# Scan averaging of stage vibration: the assumption of continuous illumination

## Statement

A wafer point that crosses an illuminated slit of width $w$ at speed $v$ is exposed for the time $T=w/v$. During this time the image is displaced against the wafer by the stage error

$$\xi(t)=A\sin(2\pi f t+\varphi),$$

with amplitude $A>0$, frequency $f>0$ and phase $\varphi$. The dose-weighted mean of $\xi$ is the placement error of the point. The dose-weighted variance of $\xi$ is the fading variance, which blurs the image. Write

$$S(z)=\frac{\sin z}{z},\qquad S(0)=1,\qquad x=\pi fT .$$

**Scan averaging.** If the dose arrives at a constant rate throughout $T$, the amplitude $a_0$ of the placement error and the phase-averaged fading variance $V_0$ are

$$a_0=A\,|S(x)|,\qquad V_0=\frac{A^2}{2}\left[1-S(x)^2\right]. \tag{1}$$

**The assumption.** A constant dose rate requires a uniform slit and a source that shines continuously. The second requirement is dropped here: the slit stays uniform, and the light comes in equal, instantaneous pulses at the repetition rate $f_r$. The parameter of the correction is

$$\varepsilon=\frac{\pi f}{f_r},$$

which is half the advance of the vibration phase from one pulse to the next.

**Result with pulses.** If $N=f_rT$ is a whole number and $f$ is not a multiple of $f_r$, equation (1) is replaced by

$$a_p=A\left|\frac{S(x)}{S(\varepsilon)}\right|,\qquad V_p=\frac{A^2}{2}\left[1-\frac{S(x)^2}{S(\varepsilon)^2}\right]. \tag{2}$$

**First correction.** For small $\varepsilon$,

$$a_p=a_0\left[1+\frac{\varepsilon^2}{6}+O(\varepsilon^4)\right],\qquad V_p-V_0=-\frac{A^2\sin^2x}{6N^2}\left[1+O(\varepsilon^2)\right]. \tag{3}$$

The pulses thus move part of the vibration from blur into placement. Two related effects are of first order in $\varepsilon$. The placement error becomes a staircase along the scan, and if $f_rT$ is not a whole number, its amplitude differs between points that receive different numbers of pulses.

**Size.** Take a structural resonance at $f$ = 1 kHz in a model of a fast ArF scanner. The assumed parameters are $v$ = 800 mm/s, $w$ = 6 mm, $f_r$ = 6 kHz and $A$ = 5 nm. In this model the pulses raise the placement amplitude from 0.212 nm to 0.222 nm. The rise is 4.72 %, and the first correction accounts for 4.57 % of $a_0$. The root-mean-square (rms) blur falls by 0.0087 %.

## Premises and conventions

The displacement $\xi$ is that of the image relative to the wafer, along one fixed axis and at wafer scale. The angular frequency is $\omega=2\pi f$. The following premises hold throughout.

1. The vibration is a steady sinusoid: $A$, $f$ and $\varphi$ do not change during the scan.
2. The scan speed is constant. The point at the scan coordinate $y$ passes the slit centre at the time $t_c=y/v$, and the stage error does not alter the times at which it enters and leaves the slit.
3. The slit is uniform and has sharp edges. All parts of one feature share the same exposure interval.
4. The stage error translates the image without changing its shape, and doses delivered at different times add.
5. A phase average, written with an overbar, is taken over $\varphi$ distributed uniformly on $[0,2\pi)$, independently of the timing of the light.

Let $u=t-t_c$ be the time measured from the passage of the slit centre. Let $p(u)\,du$ be the fraction of the point's own dose that arrives in $du$, so that $p\ge0$ and $\int p\,du=1$. The placement error $m$ and the fading variance $s^2$ are defined by

$$m=\int p(u)\,\xi(t_c+u)\,du,\qquad s^2=\int p(u)\,\xi(t_c+u)^2\,du-m^2. \tag{4}$$

The placement amplitude $a$ is the maximum of $|m|$ over $\varphi$. The phase-averaged fading variance is $V=\overline{s^2}$, and the rms blur is $\sqrt V$.

The quantities in (4) are moments of the recorded image. Let a feature have the static profile $I_0(X)$ along the axis of $\xi$, with unit area, centroid zero and finite variance $\sigma_0^2$. By premise 4 the recorded profile is

$$I(X)=\int p(u)\,I_0\big(X-\xi(t_c+u)\big)\,du .$$

A copy of $I_0$ shifted by $\xi$ has first moment $\xi$ and second moment $\sigma_0^2+\xi^2$. Averaging these moments with the weight $p$ shows that $I$ has the centroid $m$ and the variance $\sigma_0^2+s^2$. Placement therefore means the position of the centroid, and blur means the increase of the profile's variance.

## Proof

### Averaging with an arbitrary dose weight

Define the transfer function of the exposure and the vibration phase at the slit centre by

$$H(f)=\int p(u)\,e^{2\pi i f u}\,du,\qquad \theta=\omega t_c+\varphi .$$

Since $\xi(t_c+u)=A\,\mathrm{Im}\,[e^{i\theta}e^{i\omega u}]$, the mean in (4) is

$$m=A\,\mathrm{Im}\left[H(f)\,e^{i\theta}\right]. \tag{5}$$

The identity $\sin^2z=(1-\cos2z)/2$ gives the mean square of the displacement and the square of its mean:

$$\int p\,\xi^2\,du=\frac{A^2}{2}\left\{1-\mathrm{Re}\left[H(2f)\,e^{2i\theta}\right]\right\},$$

$$m^2=\frac{A^2}{2}\left\{|H(f)|^2-\mathrm{Re}\left[H(f)^2e^{2i\theta}\right]\right\}.$$

Their difference is the fading variance at a given phase,

$$s^2=\frac{A^2}{2}\left\{1-|H(f)|^2-\mathrm{Re}\left[\big(H(2f)-H(f)^2\big)e^{2i\theta}\right]\right\}.$$

The terms in $e^{2i\theta}$ vanish in the phase average, and the maximum of (5) over the phase is $A|H(f)|$. Hence

$$a=A\,|H(f)|,\qquad V=\frac{A^2}{2}\left[1-|H(f)|^2\right],\qquad \overline{m^2}+V=\frac{A^2}{2}. \tag{6}$$

No property of $p$ other than its being a normalised weight has been used. The last relation in (6) shows that a change in the timing of the dose changes the mean-square placement error and the fading variance by equal and opposite amounts.

Overlay is the difference $m_1-m_2$ between the placement errors of two layers at the same point. If the second layer is free of vibration, the overlay amplitude is $a$. If both layers have the same amplitude $a$ and independent uniform phases, the cross term averages to zero and the mean-square overlay is $a^2/2+a^2/2$. The rms overlay then equals $a$. In both cases a relative correction to $a$ is the same relative correction to the overlay.

### Where continuous illumination enters

The assumption enters in the choice of $p$. The dose rate at the point is the product of the slit profile and the source power. With a uniform slit and constant power, $p=1/T$ for $|u|\le T/2$ and $p=0$ outside this interval. Then

$$H_0(f)=\frac1T\int_{-T/2}^{T/2}e^{i\omega u}\,du=\frac{\sin(\omega T/2)}{\omega T/2}=S(x).$$

Inserting this in (6) proves (1). The placement error along the scan is

$$m_0=A\,S(x)\sin\theta . \tag{7}$$

It vanishes at every point when $fT$ is a whole number, because the integral then covers whole periods of the vibration. Equations (4) to (6) do not depend on the assumption, so dropping it requires a new evaluation of $H$ and no other change.

### The transfer function of a pulse train

Let the pulses have equal energy, zero duration and the spacing $\tau=1/f_r$. A point receives those that fall in the interval $-T/2\le u<T/2$. Suppose that there are $n$ of them, and let $d$ be the value of $u$ midway between the first and the last. With the Dirac function $\delta$, the weight is

$$p(u)=\frac1n\sum_{j=0}^{n-1}\delta(u-u_j),\qquad u_j=d+\left(j-\frac{n-1}{2}\right)\tau .$$

Because $\omega\tau=2\varepsilon$, the transfer function is a geometric sum with the ratio $e^{2i\varepsilon}$:

$$H=\frac{e^{i\omega d}}{n}\,e^{-i(n-1)\varepsilon}\,\frac{e^{2in\varepsilon}-1}{e^{2i\varepsilon}-1}=e^{i\omega d}D_n,$$

$$D_n=\frac{\sin n\varepsilon}{n\sin\varepsilon}=\frac{S(n\varepsilon)}{S(\varepsilon)}. \tag{8}$$

The summation requires $\sin\varepsilon\ne0$, which is the condition that $f$ is not a multiple of $f_r$.

If $T=N\tau$ with $N$ a whole number, every half-open interval of length $T$ contains $N$ pulses. Then $n=N$ at every point, $N\varepsilon=x$, and $|H|=|S(x)/S(\varepsilon)|$. Inserting this in (6) proves (2).

For $\varepsilon>0$ one has $|S(\varepsilon)|<1$. It follows that $a_p\ge a_0$ and $V_p\le V_0$, with equality at the zeros of $S(x)$. Under the conditions of (2), these zeros are therefore retained with pulsed light.

The excluded frequencies follow from the sum itself. When $f$ is a multiple of $f_r$, all its terms are equal and $|H|=1$. Every pulse then meets the vibration at the same phase, so that $a_p=A$ and $V_p=0$, whereas (1) gives $a_0=0$ and $V_0=A^2/2$ at these frequencies.

### The first correction and its remainder

Define the gain $g$ by $a_p=(1+g)\,a_0$. For $0<\varepsilon<\pi$, equation (2) and the inversion of the series $S(\varepsilon)=1-\varepsilon^2/6+\varepsilon^4/120-\dots$ give

$$g=\frac{\varepsilon}{\sin\varepsilon}-1=\frac{\varepsilon^2}{6}+\frac{7\varepsilon^4}{360}+O(\varepsilon^6). \tag{9}$$

This proves the first part of (3). The gain is a function of $f/f_r$ and contains neither the slit width nor the scan speed. The absolute correction does contain them. With $a_0=A|\sin x|/(N\varepsilon)$ and $N=f_rw/v$, its leading term is

$$a_p-a_0\simeq\frac{A\,\varepsilon\,|\sin x|}{6N}=\frac{\pi A f v}{6f_r^2w}\,|\sin x| . \tag{10}$$

At fixed slit width and repetition rate, the factor in front of $|\sin x|$ grows in proportion to the scan speed.

For the variance, subtract (1) from (2) and use $x=N\varepsilon$:

$$V_p-V_0=-\frac{A^2\sin^2x}{2N^2}\left(\frac1{\sin^2\varepsilon}-\frac1{\varepsilon^2}\right). \tag{11}$$

Squaring the series for $1+g$ gives $\varepsilon^2/\sin^2\varepsilon=1+\varepsilon^2/3+\varepsilon^4/15+\dots$, so the bracket is $1/3+\varepsilon^2/15+O(\varepsilon^4)$. This proves the second part of (3).

The remainder in (9) can be bounded. Put $q=\varepsilon^2/6$ and require $q<1$. Repeated integration of $\cos z\le1$ from zero gives

$$1-\frac{\varepsilon^2}{6}\le S(\varepsilon)\le1-\frac{\varepsilon^2}{6}+\frac{\varepsilon^4}{120}.$$

The left inequality shows that $S(\varepsilon)>0$ and $1/S(\varepsilon)\le1/(1-q)$. The right inequality, multiplied by $1+q$, gives

$$(1+q)\,S(\varepsilon)\le1-\frac{7\varepsilon^4}{360}+\frac{\varepsilon^6}{720}\le1,$$

where the last step holds for $\varepsilon^2\le14$ and hence for $q<1$. Together these give

$$q\le g\le\frac{q}{1-q}. \tag{12}$$

The first correction $q$ is thus a lower bound on the gain and falls short of it by at most $q^2/(1-q)$.

By the upper bound in (12), the gain stays within a tolerance $\kappa>0$ if $q\le\kappa/(1+\kappa)$. For a whole number of pulses, a sufficient condition on the repetition rate is therefore

$$f_r\ge\pi f\sqrt{\frac{1+\kappa}{6\kappa}} . \tag{13}$$

### The placement error along the scan

The phase factor $e^{i\omega d}$ in (8) drops out of $a_p$ and $V_p$, but it affects the placement of an individual point. Keep $N$ a whole number and take $f<f_r/2$. Equations (5) and (8) give

$$m_p=A\,D_N\sin\left[\omega(t_c+d)+\varphi\right]. \tag{14}$$

The first pulse lies within one spacing of the start of the exposure, which confines $d$ to $-\tau/2\le d<\tau/2$. The time $t_c+d$ is the midpoint of the pulses received. It stays fixed as $t_c$ advances, until one pulse leaves the interval and another enters, and then it jumps by $\tau$. The placement error is consequently a staircase with steps of length $v\tau$ on the wafer. Its phase differs from that of (7) by $\omega d$, which reaches $\varepsilon$ in magnitude.

Choose the origin of time so that $d=0$ at $t_c=0$. Then $d=-t_c$ for $|t_c|<\tau/2$, and $d$ repeats with the period $\tau$. The Fourier coefficients of $e^{i\omega d}$, for integer $k$, are

$$\frac1\tau\int_{-\tau/2}^{\tau/2}e^{-i\omega t_c}\,e^{-2\pi ikf_rt_c}\,dt_c=S(\varepsilon+k\pi).$$

Between the jumps, (14) therefore equals

$$m_p=A\,D_N\sum_{k=-\infty}^{\infty}S(\varepsilon+k\pi)\,\sin\left[2\pi(f+kf_r)\,t_c+\varphi\right]. \tag{15}$$

Since $D_NS(\varepsilon)=S(x)$, the term $k=0$ is the continuous result (7). The pulses leave that component unchanged and add sidebands to it. From $|\sin(\varepsilon+k\pi)|=\sin\varepsilon$, sideband $k$ has the amplitude and the spatial period

$$b_k=a_0\,\frac{f}{|f+kf_r|},\qquad \Lambda_k=\frac{v}{|f+kf_r|}. \tag{16}$$

The total content of the sidebands follows from the difference of (14) and (7). Its phase-averaged square is $(A^2/2)\,|D_Ne^{i\omega d}-S(x)|^2$. Let angle brackets denote an average over positions along the scan, for which $d$ is uniform on its interval and $\langle\cos\omega d\rangle=S(\varepsilon)$. Then

$$\left\langle\overline{(m_p-m_0)^2}\right\rangle=\frac{A^2}{2}\left[D_N^2-2D_NS(x)S(\varepsilon)+S(x)^2\right]=\frac{A^2}{2}\left[D_N^2-S(x)^2\right].$$

The right side equals $V_0-V_p$, so the variance removed from the blur is the mean square of the sidebands. For $a_0\ne0$, the ratio of their rms value to the rms value $a_0/\sqrt2$ of the continuous result is

$$\eta=\sqrt{\frac1{S(\varepsilon)^2}-1}=\frac{\varepsilon}{\sqrt3}+O(\varepsilon^3). \tag{17}$$

An overlay correction that subtracts the sinusoid (7), with the right amplitude and phase, leaves an rms residual of $\eta$ times the rms error for continuous light. The residual is of first order in $\varepsilon$. The gain is of second order because the residual adds in quadrature: $(1+g)^2=1+\eta^2$.

### A pulse count that is not a whole number

Let $\nu=f_rT=N+r$, with a whole number $N\ge1$ and $0<r<1$. Over positions along the scan, the delay from the start of the exposure to the first pulse is uniform on $[0,\tau)$. A point receives $N+1$ pulses if this delay is less than $r\tau$, and $N$ pulses otherwise. The two kinds of point occupy the fractions $r$ and $1-r$ of the scan.

Equation (8) holds for each kind with its own $n$. Now $\nu\varepsilon=x$, so that $n\varepsilon=x+(n-\nu)\varepsilon$. Expansion at fixed $x$ gives

$$D_n=S(x)+(n-\nu)\,\varepsilon\,S'(x)+O(\varepsilon^2),\qquad S'(x)=\frac{\cos x}{x}-\frac{\sin x}{x^2}. \tag{18}$$

The correction is of first order in $\varepsilon$. Its mean over positions vanishes, because $n-\nu$ takes the value $1-r$ with weight $r$ and the value $-r$ with weight $1-r$.

This term fills the zeros of (1). When $fT$ is a whole number, $|\sin n\varepsilon|=|\sin[(n-\nu)\varepsilon]|$, and for $0<\varepsilon<\pi$ equation (8) gives the amplitude

$$a=A\,\frac{|\sin[(n-\nu)\varepsilon]|}{n\sin\varepsilon},\qquad\text{and for } r=\tfrac12,\qquad a=\frac{A}{2n\cos(\varepsilon/2)}. \tag{19}$$

In this range of $\varepsilon$, a vanishing placement amplitude at every point requires both $fT$ and $f_rT$ to be whole numbers.

## Size of the correction in the model ArF scan

All values below belong to the model scanner with the assumed parameters of the statement. The exposure lasts $T$ = 7.5 ms and covers $fT$ = 7.5 periods of the resonance. Each point receives $N$ = 45 pulses, so (2) applies, with $\varepsilon$ = 0.524. Because $fT$ is half an odd number, $|\sin x|=1$, and the corrections (10) and (11) take the full value of their prefactors.

| Quantity | Continuous light, (1) | First correction, (3) | Pulse train, (2) |
|---|---|---|---|
| Placement amplitude (nm) | 0.2122 | 0.2219 | 0.2222 |
| Fading variance (nm²) | 12.4775 | 12.4754 | 12.4753 |
| Rms blur (nm) | 3.53235 | 3.53206 | 3.53204 |

**Placement and overlay.** The amplitude rises by 0.0100 nm, compared with 0.00970 nm from the leading term (10). The gain exceeds its first correction by 0.15 percentage points, within the bound of 0.22 points from (12). For two layers with this amplitude and independent phases, the rms overlay rises from 0.212 nm to 0.222 nm.

**Blur.** The fading variance falls by 0.00218 nm², compared with 0.00206 nm² from (3). The relative change of the rms blur is less than a hundredth of the relative change of the placement amplitude. The reason is the last relation in (6): the same mean square passes from one quantity to the other, and with continuous light the blur holds 99.82 % of the total $A^2/2$.

**Pattern along the scan.** The continuous result has the spatial period $v/f$ = 0.80 mm, and the pulses divide it into steps of 0.133 mm. By (16), the sideband $k=-1$ has the amplitude 0.0424 nm and the period 0.160 mm. The sideband $k=1$ has the amplitude 0.0303 nm and the period 0.114 mm. All sidebands together have an rms value of 0.0466 nm. This is $\eta$ = 31.1 % of the rms placement error for continuous light, compared with 30.2 % from the leading term of (17).

**Repetition rate.** The next table keeps $f$, $T$ and $A$ fixed and adds three further assumed rates, each of which gives a whole number of pulses.

| $f_r$ (kHz) | $N$ | First correction $q$ (%) | Gain $g$ (%) | Bound $q/(1-q)$ (%) | $a_p$ (nm) |
|---|---|---|---|---|---|
| 2 | 15 | 41.1 | 57.1 | 69.8 | 0.333 |
| 4 | 30 | 10.3 | 11.1 | 11.5 | 0.236 |
| 6 | 45 | 4.57 | 4.72 | 4.79 | 0.222 |
| 12 | 90 | 1.14 | 1.15 | 1.16 | 0.215 |

For a tolerance of 1 % on the gain, the sufficient condition (13) asks for a repetition rate of at least 12.9 kHz.

The gain $g$ in placement amplitude is plotted against the repetition rate at $f$ = 1 kHz, together with its bounds $q$ and $q/(1-q)$ from (12); the curves apply at the rates that give a whole number of pulses. The gain falls from 57.1 % at 2 kHz to the tolerance of 1 % near 12.9 kHz. The two bounds close in on it as the rate rises, so the sufficient condition (13) asks for hardly more than the rate that is needed.

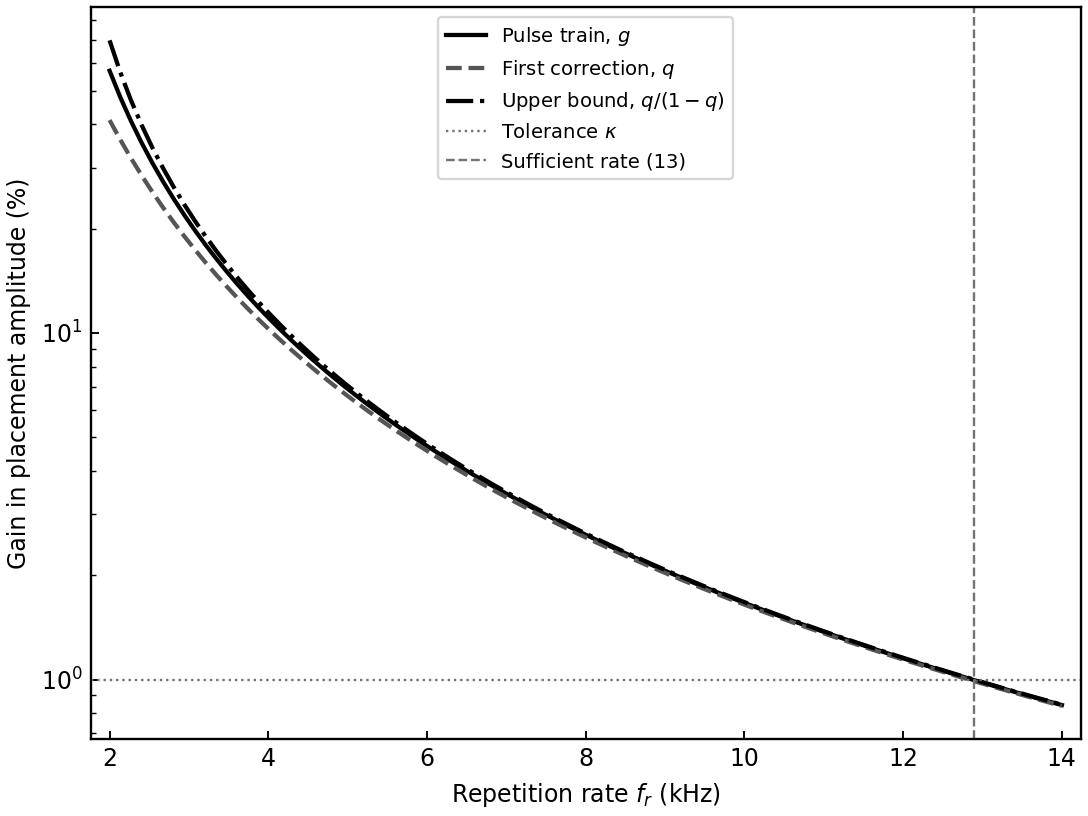

**A slit tuned to the resonance.** With an assumed slit width of 5.6 mm at the same speed, the exposure covers 7 whole periods, and (1) gives zero placement error. At 6 kHz each point receives 42 pulses, and the zero is retained. At an assumed rate of 5.5 kHz, the mean count is $\nu$ = 38.5, so half the points receive 38 pulses and half receive 39. Equation (19) gives them the placement amplitudes 0.0686 nm and 0.0668 nm, respectively. The larger of these is 32 % of the amplitude that (1) gives for the untuned slit.